Ionisation entropy and enthalpy from gap narrowing

A band gap that depends on temperature is a free energy. Its slope gives the entropy of creating an electron-hole pair, and its value and slope together give the enthalpy. The problems below establish this, evaluate it for a common gap law, and carry it over to an acceptor level of the vacancy in germanium.

Conventions. T is the absolute temperature, k the Boltzmann constant and β = 1/(kT). E_c and E_v are the band edges, and E_g = E_c − E_v is the thermally averaged gap at fixed pressure P. Derivatives with respect to T are taken at fixed P. Carriers are dilute and obey Boltzmann statistics. Entropies are quoted per pair or per defect.

Problem 1. The gap as a free energy

A large harmonic crystal has modes j of angular frequency ω_j. Adding one electron-hole pair at the band edges costs a static energy E_s and shifts each frequency by a small amount δ_j, without displacing the equilibrium positions. The gap is the transition energy at unchanged phonon occupation numbers, averaged over the thermal distribution of the crystal without the pair. Show that, to first order in δ_j, this gap is the free energy of adding the pair, and find how it differs from the change of internal energy.

Solution. If mode j holds m_j quanta, the transition with m_j unchanged costs

E_s + Σ_j ħδ_j (m_j + 1/2).

The thermal average replaces m_j by n_j = 1/[exp(βħω_j) − 1], so that

E_g = E_s + Σ_j ħδ_j (n_j + 1/2).

The free energy of one mode is F_j = kT ln[2 sinh(βħω_j/2)]. Its derivative is

∂F_j/∂ω_j = (ħ/2) coth(βħω_j/2) = ħ(n_j + 1/2).

Multiplying by δ_j, summing and adding E_s reproduces E_g. The gap is therefore the change of Helmholtz free energy at fixed T and volume.

The same value holds at fixed pressure. The Gibbs energy is the minimum over volume V of F + PV. Adding a small term φ(V) to F changes this minimum, to first order, by φ at the old equilibrium volume, because F + PV is stationary there. Hence E_g(T), followed at fixed P, is the Gibbs energy of adding the pair at the band edges.

The internal energy of a mode is U_j = ħω_j(n_j + 1/2). With ∂n_j/∂ω_j = −βħ n_j(n_j + 1), its change at fixed T and V is

δU_j = ħδ_j (n_j + 1/2) − ħδ_j βħω_j n_j(n_j + 1).

The second term is T times the entropy change, since δU_j = δF_j + TδS_j. A mode that softens, δ_j < 0, thus contributes a positive entropy. The averaged transition energy does not contain this heat, because the occupation numbers are held fixed during the transition. The heat enters when the crystal returns to equilibrium at temperature T.

Problem 2. Standard quantities and the law of mass action

In a volume V the conduction band has the one-electron partition sum VN_c, measured from E_c, and the valence band has the one-hole partition sum VN_v, measured from E_v. Find the equilibrium product np of the electron and hole concentrations. Define the standard entropy S and enthalpy H of pair creation, and show which of E_g and H is the slope of an Arrhenius plot.

Solution. N electrons and N holes form two dilute ideal gases. With Stirling's formula, their Gibbs energy relative to the crystal without pairs is

G(N) = N E_g + kTN[ln(N/(VN_c)) − 1] + kTN[ln(N/(VN_v)) − 1].

Setting dG/dN = 0 gives E_g + kT ln[N²/(V²N_cN_v)] = 0. With n = p = N/V this is

K ≡ np/(N_cN_v) = exp(−βE_g).

The standard state is the dilute law extrapolated to n = N_c and p = N_v, where the logarithms vanish. The standard Gibbs energy of the reaction "nothing → electron + hole" is then E_g, and

S = −dE_g/dT,  H = E_g + TS.

These quantities leave out the kinetic energy and the translational entropy of the carriers, which reside in N_c and N_v.

For the slope, use dT/dβ = −kT²:

d(βE_g)/dβ = E_g + β(dE_g/dT)(−kT²) = E_g + TS = H.

Therefore d ln K/dβ = −H. An Arrhenius plot of K has the slope −H at each temperature, and this differs from −E_g by −TS.

For parabolic bands with temperature-independent masses, N_cN_v is proportional to T³, hence to β⁻³. Then d ln(N_cN_v)/dβ = −3kT, and the plot of np itself has the slope −(H + 3kT). The added 3kT is the mean kinetic energy, 3kT/2 for each of the two carriers.

Problem 3. Entropy and enthalpy for a common gap law

Let

E_g(T) = E_0 − aT²/(T + b),

with a > 0 an energy per kelvin and b > 0 a temperature. Find S and H, their limits, and the directions in which E_g and H move on heating.

Solution. The quotient rule gives

d/dT [T²/(T + b)] = [2T(T + b) − T²]/(T + b)² = T(T + 2b)/(T + b)².

Hence

S = aT(T + 2b)/(T + b)² = a[1 − b²/(T + b)²].

The second form follows from T(T + 2b) = (T + b)² − b². For the enthalpy,

H = E_0 − aT²/(T + b) + aT²(T + 2b)/(T + b)²
 = E_0 + aT²[(T + 2b) − (T + b)]/(T + b)²
 = E_0 + abT²/(T + b)².

For T > 0 the entropy is positive, so dE_g/dT = −S is negative and the gap shrinks. The enthalpy moves the other way:

dH/dT = T dS/dT = 2ab²T/(T + b)³ > 0.

The two statements are compatible because H = E_g + TS, and TS grows faster than E_g falls.

At low temperature S → 2aT/b. To leading order E_g falls below E_0 by aT²/b, while H rises above E_0 by the same amount. At high temperature S → a and H → E_0 + ab, and the gap approaches the straight line E_0 + ab − aT.

There is a geometric reading. The tangent to the curve E_g(T) at temperature T has the slope −S and meets the axis of zero temperature at E_g + TS = H. Since dS/dT > 0, the curve bends downward, and this intercept climbs as the point of contact moves to higher temperature.

Problem 4. A straight line through two temperatures

An Arrhenius line is drawn through the values of K at two temperatures T₁ and T₂ and written as K = exp(S*/k) exp(−βH*). Find H* and S* for the gap law of Problem 3.

Solution. Because −k ln K = E_g/T, the line satisfies E_g(T_i)/T_i = H*/T_i − S* at both temperatures. Subtraction gives

H* = [E_g(T₁)/T₁ − E_g(T₂)/T₂]/(1/T₁ − 1/T₂).

With E_g/T = E_0/T − aT/(T + b), the numerator is

E_0(1/T₁ − 1/T₂) + a[T₂/(T₂ + b) − T₁/(T₁ + b)].

The last bracket equals b(T₂ − T₁)/[(T₁ + b)(T₂ + b)]. Dividing by 1/T₁ − 1/T₂ = (T₂ − T₁)/(T₁T₂) yields

H* = E_0 + abT₁T₂/[(T₁ + b)(T₂ + b)].

The intercept follows from S* = [H* − E_g(T₁)]/T₁:

S* = a[bT₂ + T₁(T₂ + b)]/[(T₁ + b)(T₂ + b)]
 = a{1 − b²/[(T₁ + b)(T₂ + b)]}.

When T₂ → T₁ both expressions reduce to H and S of Problem 3. For two distinct temperatures, H* − E_0 is the geometric mean of the two values of H − E_0. The fitted enthalpy therefore lies between H(T₁) and H(T₂). It is not an average of the two gaps: H* exceeds E_0, while both gaps lie below E_0.

Problem 5. The pair in a germanium model

The fundamental gap of germanium is 0.66 eV at 300 K (compiled value, Wing 2021). Take the gap law of Problem 3 with the assumed parameters a = 0.5 meV/K and b = 250 K. Fix E_0 by the compiled gap, and evaluate E_g, S and H at 300, 600 and 900 K.

Solution. Solving the gap law for E_0 at the reference temperature T_r = 300 K gives

E_0 = E_g(T_r) + aT_r²/(T_r + b) = 0.7418 eV.

The formulas of Problem 3 then give:

T = 300 K: E_g = 0.66 eV, S = 4.60 k, H = 0.779 eV.
T = 600 K: E_g = 0.530 eV, S = 5.30 k, H = 0.804 eV.
T = 900 K: E_g = 0.390 eV, S = 5.53 k, H = 0.818 eV.

From the first line to the last the gap falls by 0.270 eV, and the enthalpy rises by 0.0394 eV. The values at 600 and 900 K, and all values of S and H, rest on the assumed a and b and belong to the model.

The gap falls on heating while the enthalpy rises, and the tangent to E_g at 900 K meets the axis of zero temperature at the value that H has at 900 K. The curves show E_g(T) and H(T) for the germanium model, with a = 0.5 meV/K, b = 250 K and E_0 = 0.7418 eV held fixed.

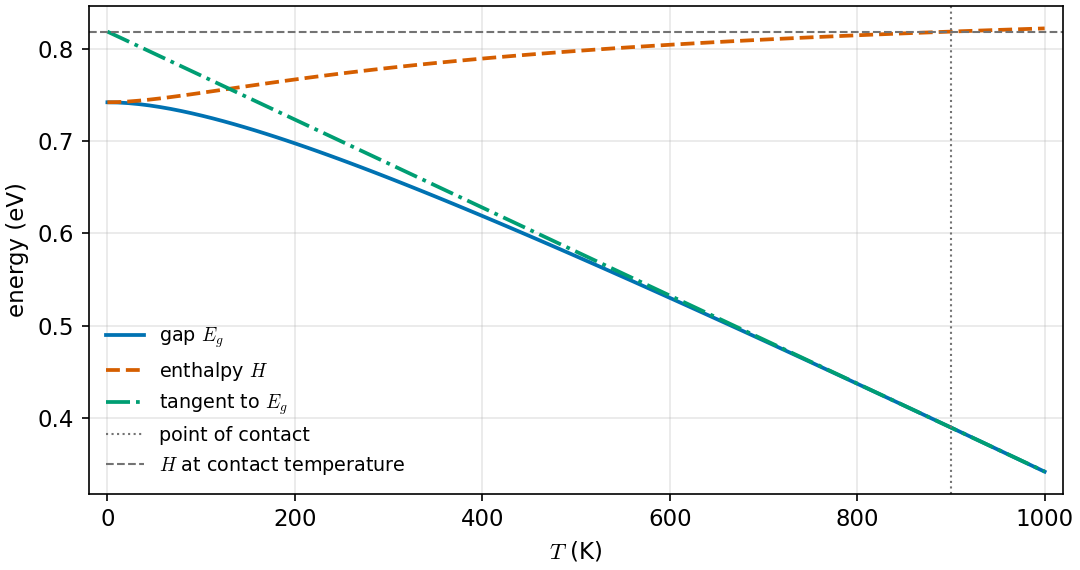

An Arrhenius line through K at 800 and 1000 K has, by Problem 4, H* = 0.8180 eV and S* = 5.53 k. The local enthalpy at 900 K is 0.8184 eV. Reading the slope of such a line as the gap at 900 K would overestimate that gap by 0.428 eV.

Problem 6. How a defect level shares the entropy

A vacancy is either neutral, V⁰, or singly negative, V⁻. Let G₀ and G₋ be the Gibbs energies of the two states without their electronic degeneracies g₀ and g₋. Put g = g₋/g₀, and define the acceptor level as E_a = G₋ − G₀. Find the entropies and enthalpies of hole release and electron release, first in general and then for a level tied to one band edge.

Solution. With the Fermi level E_F as the chemical potential of electrons, the statistical weights of the two states are g₀ exp(−βG₀) and g₋ exp[−β(G₋ − E_F)]. Their ratio is

[V⁻]/[V⁰] = g exp[β(E_F − E_a)].

The carrier concentrations are p = N_v exp[−β(E_F − E_v)] and n = N_c exp[−β(E_c − E_F)]. The Fermi level cancels from the two equilibrium constants.

Hole release, V⁰ → V⁻ + h⁺:
K_h = [V⁻]p/([V⁰]N_v) = g exp[−β(E_a − E_v)].

Electron release, V⁻ → V⁰ + e⁻:
K_e = [V⁰]n/([V⁻]N_c) = g⁻¹ exp[−β(E_c − E_a)].

The standard entropies without the degeneracy terms are

S_h = −d(E_a − E_v)/dT,  S_e = −d(E_c − E_a)/dT.

They obey S_h + S_e = −dE_g/dT = S, whatever the level does inside the gap. The corresponding enthalpies obey H_h + H_e = H. The degeneracies add k ln g to the entropy of hole release and −k ln g to that of electron release. They cancel in the sum and leave the enthalpies unchanged.

Now let the level keep a fixed height Δ above the valence edge, E_a − E_v = Δ. Then

S_h = 0, H_h = Δ;  S_e = S, H_e = H − Δ.

The entire entropy of gap narrowing appears in the exchange with the conduction band. If the level instead keeps a fixed depth Δ_c below the conduction edge, the roles are reversed:

S_e = 0, H_e = Δ_c;  S_h = S, H_h = H − Δ_c.

A level tied to one edge thus has no gap-narrowing entropy relative to that edge and the full pair entropy relative to the other.

Problem 7. A vacancy acceptor level in germanium at 900 K

Use the germanium model of Problem 5. The vacancy has one acceptor level, at an assumed fixed height Δ = 0.15 eV above the valence edge, with an assumed degeneracy ratio g = 2. The crystal is intrinsic, the vacancies are too dilute to affect charge neutrality, and N_c = N_v is assumed.

(a) Find the free energy, entropy and enthalpy of electron release at 900 K.
(b) By what factor is K_e wrong if the enthalpy is used as the level depth?
(c) Find [V⁻]/[V⁰], and compare it with the value for a gap frozen at its 300 K value.
(d) A second model has the level at the same place at 900 K but tied to the conduction edge. Compare how the charge ratio changes on heating.

Solution. (a) The thermal energy is kT = 77.6 meV. The distance from the level to the conduction edge is

E_c − E_a = E_g − Δ = 0.240 eV.

By Problem 6 the level has the full pair entropy relative to this edge:

S_e = aT(T + 2b)/(T + b)² = 0.476 meV/K = 5.53 k.

The enthalpy is

H_e = E_0 + abT²/(T + b)² − Δ = 0.668 eV.

With the degeneracy term −k ln g, the total standard entropy of electron release is 4.83 k. Relative to the valence edge the gap-narrowing entropy is zero, and the enthalpy of hole release is Δ = 0.15 eV.

(b) The free energy gives K_e = g⁻¹ exp[−β(E_g − Δ)] = 0.0228. Putting H_e in place of E_g − Δ multiplies the result by exp(−TS/kT) = exp(−S/k). The constant then comes out too small by the factor

exp(S/k) = 252.

An enthalpy read from an Arrhenius slope must therefore be used together with its entropy. Equivalently, the free energy at the temperature of interest can be used alone.

(c) With n = p and N_c = N_v, the expressions for n and p in Problem 6 give E_F − E_v = E_g/2. Hence

[V⁻]/[V⁰] = g exp[β(E_g/2 − Δ)] = 3.56.

The negative fraction of the vacancies is 0.781. A gap frozen at 0.66 eV would give the ratio 20.4. Gap narrowing lowers the ratio by the factor 5.71, because the Fermi level follows the middle of the gap down toward the valence edge while the acceptor level keeps its height above that edge.

(d) The second model has the fixed depth Δ_c = E_g(900 K) − Δ = 0.240 eV. Its level lies at E_v + E_g − Δ_c, so that

[V⁻]/[V⁰] = g exp[β(Δ_c − E_g/2)].

At 900 K this equals the ratio found in (c). The slopes follow from d(βE_g)/dβ = H:

tied to the valence edge: d ln([V⁻]/[V⁰])/dβ = H/2 − Δ = 0.259 eV;
tied to the conduction edge: d ln([V⁻]/[V⁰])/dβ = Δ_c − H/2 = −0.170 eV.

Heating lowers β. At 900 K it therefore reduces the negative fraction in the first model and raises it in the second. The two slopes differ by

(H/2 − Δ) − (Δ_c − H/2) = H − E_g = TS = 0.429 eV.

The position of the level at one temperature fixes the charge ratio there. Its temperature dependence also requires the edge to which the level is tied, and the difference between the two choices is the heat TS of gap narrowing.